# Overlay of a resist box in an etched oxide frame

## Problem

A window with straight walls is etched into a silicon dioxide film. A resist box printed in a later step stands inside the window. The oxide walls form the outer box of the overlay mark, and the resist edges form the inner box. An optical microscope reads the two gaps between them along one axis, $x$.

**Convention.** The $x$ axis is fixed to the wafer. In the first orientation, $+x$ points to the right in the image. The overlay $d$ is the $x$ coordinate of the centre of the resist box minus that of the centre of the window. Both centres are defined by the foot lines of the walls, where each wall meets the window floor. A positive $d$ means that the resist box is displaced towards $+x$.

**Gap readings.** The wafer is measured, turned by half a turn in its own plane, and measured again. "Left" and "right" in this table refer to the image.

| Orientation | Left gap | Right gap |
|---|---|---|
| First | $A_0$ = 5018.0 nm | $B_0$ = 4996.5 nm |
| After the half-turn | $A_1$ = 4998.5 nm | $B_1$ = 5016.0 nm |

Each of the four readings has an independent standard uncertainty $u_g$ = 0.6 nm.

**Oxide walls.** The window has depth $H$ = 400 nm and is wider at the top than at the foot. Its walls are planar. The acute angles between the walls and the wafer plane are $\theta_L$ = 88° on the $-x$ side and $\theta_R$ = 89° on the $+x$ side. Each angle has an independent standard uncertainty of 0.1°.

**Edge detection.** The model places the detected oxide edge at the height $fH$ above the foot, with an assumed fraction $f$ = 0.5 on both walls. The detected resist edges lie inside the foot lines of the resist box by an unknown distance $c$, equal on both sides. The microscope adds unknown biases $t_L$ to the left gap and $t_R$ to the right gap of the image. These two biases keep their values when the wafer is turned. The quantities $H$ and $f$ are treated as free of uncertainty.

**Find**

1. the overlay that the first pair of readings gives without correction,
2. the shift caused by the microscope,
3. the shift caused by the unequal oxide walls,
4. the corrected overlay $d$ and its standard uncertainty.

## Solution

### Step 1: From edges to displacement

Let the foot lines of the window lie at $X_L$ and $X_R$, and those of the resist box at $x_L$ and $x_R$. The true gaps are

$$g_L = x_L - X_L, \qquad g_R = X_R - x_R .$$

> **Pause and predict.** The box moves by a distance $s$ towards $+x$. By how much does $g_L - g_R$ change?

The left gap grows by $s$ and the right gap shrinks by $s$, so the difference changes by twice the displacement. A factor of one half must therefore appear. The definition of $d$ confirms it:

$$d = \frac{x_L + x_R}{2} - \frac{X_L + X_R}{2} = \frac{(x_L - X_L) - (X_R - x_R)}{2} = \frac{g_L - g_R}{2}.$$

The widths of the box and the window do not have to be known, because the two gaps carry all the information that $d$ needs.

Applied directly to the first pair of readings, this formula gives

$$m_0 = \frac{A_0 - B_0}{2} = \frac{5018.0\ \text{nm} - 4996.5\ \text{nm}}{2} = 10.75\ \text{nm}.$$

This is the answer to part 1. It equals $d$ if the biases of the two gaps are equal, as the next step shows.

### Step 2: What a bias does

Suppose that the detected gaps are $g_L + b_L$ and $g_R + b_R$. Their half-difference is

$$\frac{(g_L + b_L) - (g_R + b_R)}{2} = d + \frac{b_L - b_R}{2}.$$

> **Pause and predict.** The detected resist edges lie a distance $c$ inside the foot lines on both sides. What error does this leave in the overlay?

Both gaps appear wider by $c$. Thus $c$ enters $b_L$ and $b_R$ equally and cancels, whatever its value. A left-right difference $b = b_L - b_R$ does not cancel; it leaves the error $b/2$.

Two sources of such a difference remain. The microscope contributes $t_L - t_R$, and the oxide walls contribute through their unequal angles. The half-turn separates the first source from the second.

### Step 3: Use the half-turn

Let $w_L$ and $w_R$ be the gap biases that belong to the mark, on its $-x$ and $+x$ sides. They turn with the wafer, while $t_L$ and $t_R$ stay with the image.

> **Pause and predict.** After the half-turn, which gap of the mark appears on the left of the image, and which microscope bias does it receive?

The gap on the $+x$ side now appears on the left and receives $t_L$. The four readings are therefore

$$A_0 = g_L + w_L + t_L, \qquad B_0 = g_R + w_R + t_R,$$

$$A_1 = g_R + w_R + t_L, \qquad B_1 = g_L + w_L + t_R .$$

Define $m_1 = (A_1 - B_1)/2$, the half-difference in the second orientation. Then

$$m_0 = d + \frac{w_L - w_R}{2} + \frac{t_L - t_R}{2},$$

$$m_1 = -d - \frac{w_L - w_R}{2} + \frac{t_L - t_R}{2}.$$

Everything attached to the mark changes sign, and the microscope term keeps its sign. The second pair of readings gives

$$m_1 = \frac{4998.5\ \text{nm} - 5016.0\ \text{nm}}{2} = -8.75\ \text{nm}.$$

Half the sum isolates the microscope shift:

$$\tau = \frac{t_L - t_R}{2} = \frac{m_0 + m_1}{2} = \frac{10.75\ \text{nm} + (-8.75\ \text{nm})}{2} = 1.00\ \text{nm}.$$

This answers part 2. Half the difference removes the microscope shift:

$$D = \frac{m_0 - m_1}{2} = \frac{10.75\ \text{nm} - (-8.75\ \text{nm})}{2} = 9.75\ \text{nm}.$$

**Check the readings.** The model makes both sums $A_0 + B_0$ and $A_1 + B_1$ equal to $g_L + g_R + w_L + w_R + t_L + t_R$. The data give 10014.5 nm for the first and 10014.5 nm for the second, so the readings satisfy this condition.

> **Pause and predict.** Is $D$ already the overlay $d$?

It is not, unless $w_L = w_R$. Subtracting the two equations leaves

$$D = d + \frac{w_L - w_R}{2}.$$

The wall asymmetry changes sign together with the overlay. The two orientations therefore cannot separate them, and the wall angles have to supply the missing information.

### Step 4: Convert the wall angles to a gap bias

Start at the foot of the left oxide wall and move up to the height $fH$. Because the window widens upwards, the wall retreats towards $-x$. Its horizontal retreat $r_L$ obeys $\tan\theta_L = fH/r_L$, so

$$r_L = fH\cot\theta_L .$$

The right wall retreats towards $+x$ by $r_R = fH\cot\theta_R$. Both retreats widen the detected gaps. With the resist contribution included,

$$w_L = c + fH\cot\theta_L, \qquad w_R = c + fH\cot\theta_R .$$

> **Pause and predict.** The left wall has the smaller angle. Does the wall asymmetry make the overlay reading too large or too small?

The smaller acute angle has the larger cotangent, so the left gap is widened more. This imitates a displacement of the resist box towards $+x$, and the reading is too large.

The two retreats are

$$r_L = 0.5 \times 400\ \text{nm} \times \cot(88^\circ) = 6.98\ \text{nm},$$

$$r_R = 0.5 \times 400\ \text{nm} \times \cot(89^\circ) = 3.49\ \text{nm}.$$

Their difference is the gap-bias difference of the mark,

$$b_w = w_L - w_R = r_L - r_R = 3.49\ \text{nm},$$

and the overlay error from the walls is half of it:

$$\frac{b_w}{2} = 1.75\ \text{nm}.$$

This answers part 3. It is the model's value, since it contains the assumed fraction $f$.

### Step 5: Correct the overlay

> **Pause and predict.** Which sign must the wall correction have?

The wall error was added to $d$ in the reading, so it must be subtracted from $D$:

$$\boxed{d = \frac{A_0 - B_0 - A_1 + B_1}{4} - \frac{fH}{2}\left(\cot\theta_L - \cot\theta_R\right)}$$

With the numbers,

$$d = 9.75\ \text{nm} - 1.75\ \text{nm} = 8.00\ \text{nm}.$$

The uncorrected value $m_0$ exceeds this result by 2.75 nm. That excess is the sum of the microscope shift, 1.00 nm, and the wall shift, 1.75 nm.

### Step 6: Propagate the uncertainty

> **Pause and predict.** Four independent gap readings enter $d$, each with a coefficient of magnitude $1/4$. What is their joint contribution to the standard uncertainty?

Independent contributions add in squares:

$$u_1 = \sqrt{4\left(\frac{u_g}{4}\right)^2} = \frac{u_g}{2} = 0.30\ \text{nm}.$$

For the angles, first-order propagation uses the derivatives

$$\frac{\partial d}{\partial\theta_L} = \frac{fH}{2\sin^2\theta_L}, \qquad \frac{\partial d}{\partial\theta_R} = -\frac{fH}{2\sin^2\theta_R}.$$

These derivatives hold for angles in radians. The angular uncertainty is therefore converted to $u_\theta$ = 1.75 mrad before it is inserted:

$$u_2 = \frac{fH\,u_\theta}{2}\sqrt{\frac{1}{\sin^4\theta_L} + \frac{1}{\sin^4\theta_R}} = 0.25\ \text{nm}.$$

The readings and the angles are independent of each other, so

$$u(d) = \sqrt{u_1^2 + u_2^2} = 0.39\ \text{nm}.$$

The wall correction is larger than this combined uncertainty, so omitting it would shift the result by more than one standard uncertainty.

## Answers

| Quantity | Value |
|---|---|
| Uncorrected overlay $m_0$ | 10.75 nm |
| Microscope shift $\tau$ | 1.00 nm |
| Wall shift $b_w/2$ | 1.75 nm |
| Corrected overlay $d$ | 8.00 nm |
| Standard uncertainty $u(d)$ | 0.39 nm |

The positive sign of $d$ places the centre of the resist box on the $+x$ side of the window centre. The stated uncertainty covers the gap readings and wall angles, with $H$ and $f$ held fixed.

The corrected overlay falls linearly as the assumed fraction $f$ increases, from 9.75 nm for edges detected at the foot to 6.26 nm for edges detected at the top. The plot shows $d$ and the limits $d \pm u(d)$ against $f$, with the four gap readings, the depth $H$ = 400 nm and the wall angles $\theta_L$ = 88° and $\theta_R$ = 89° held fixed. The limits move apart as $f$ increases, because the angle uncertainties then carry more weight.

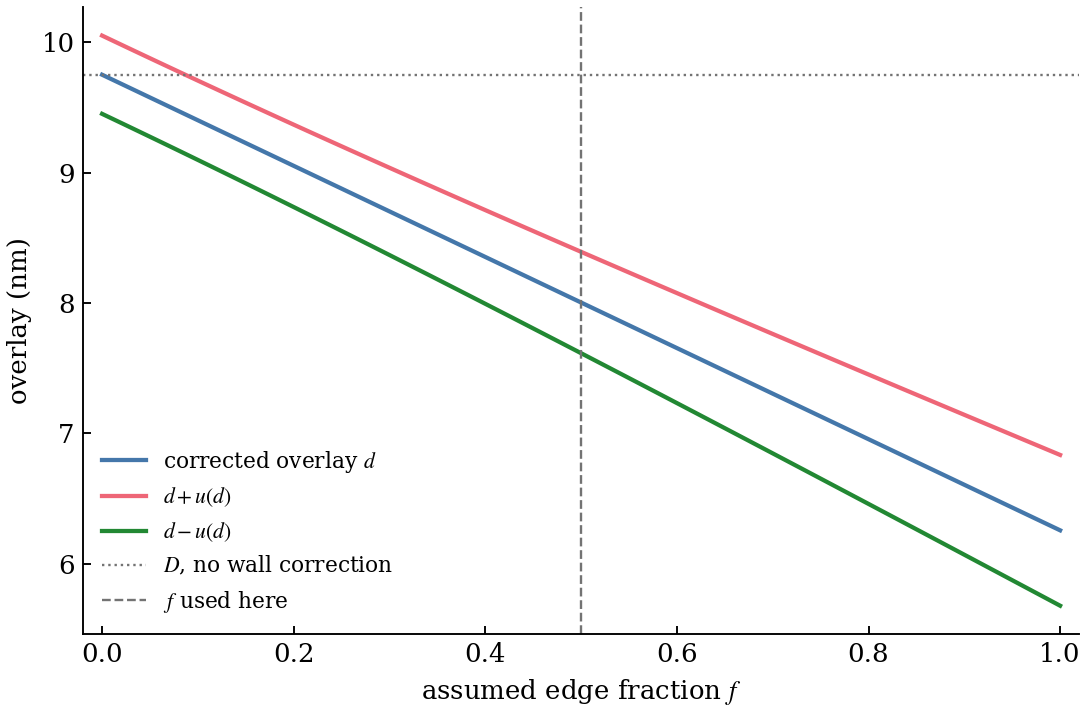

## Test yourself

Keep all four gap readings, but exchange the two wall angles. Predict the corrected overlay before reading on.

The value of $D$ stays the same, because it depends on the readings alone. The wall shift changes sign, so its subtraction now raises the result:

$$d' = 9.75\ \text{nm} + 1.75\ \text{nm} = 11.50\ \text{nm}.$$

The two results differ by the full gap-bias difference $b_w$ = 3.49 nm: one half is no longer subtracted, and the other half is added.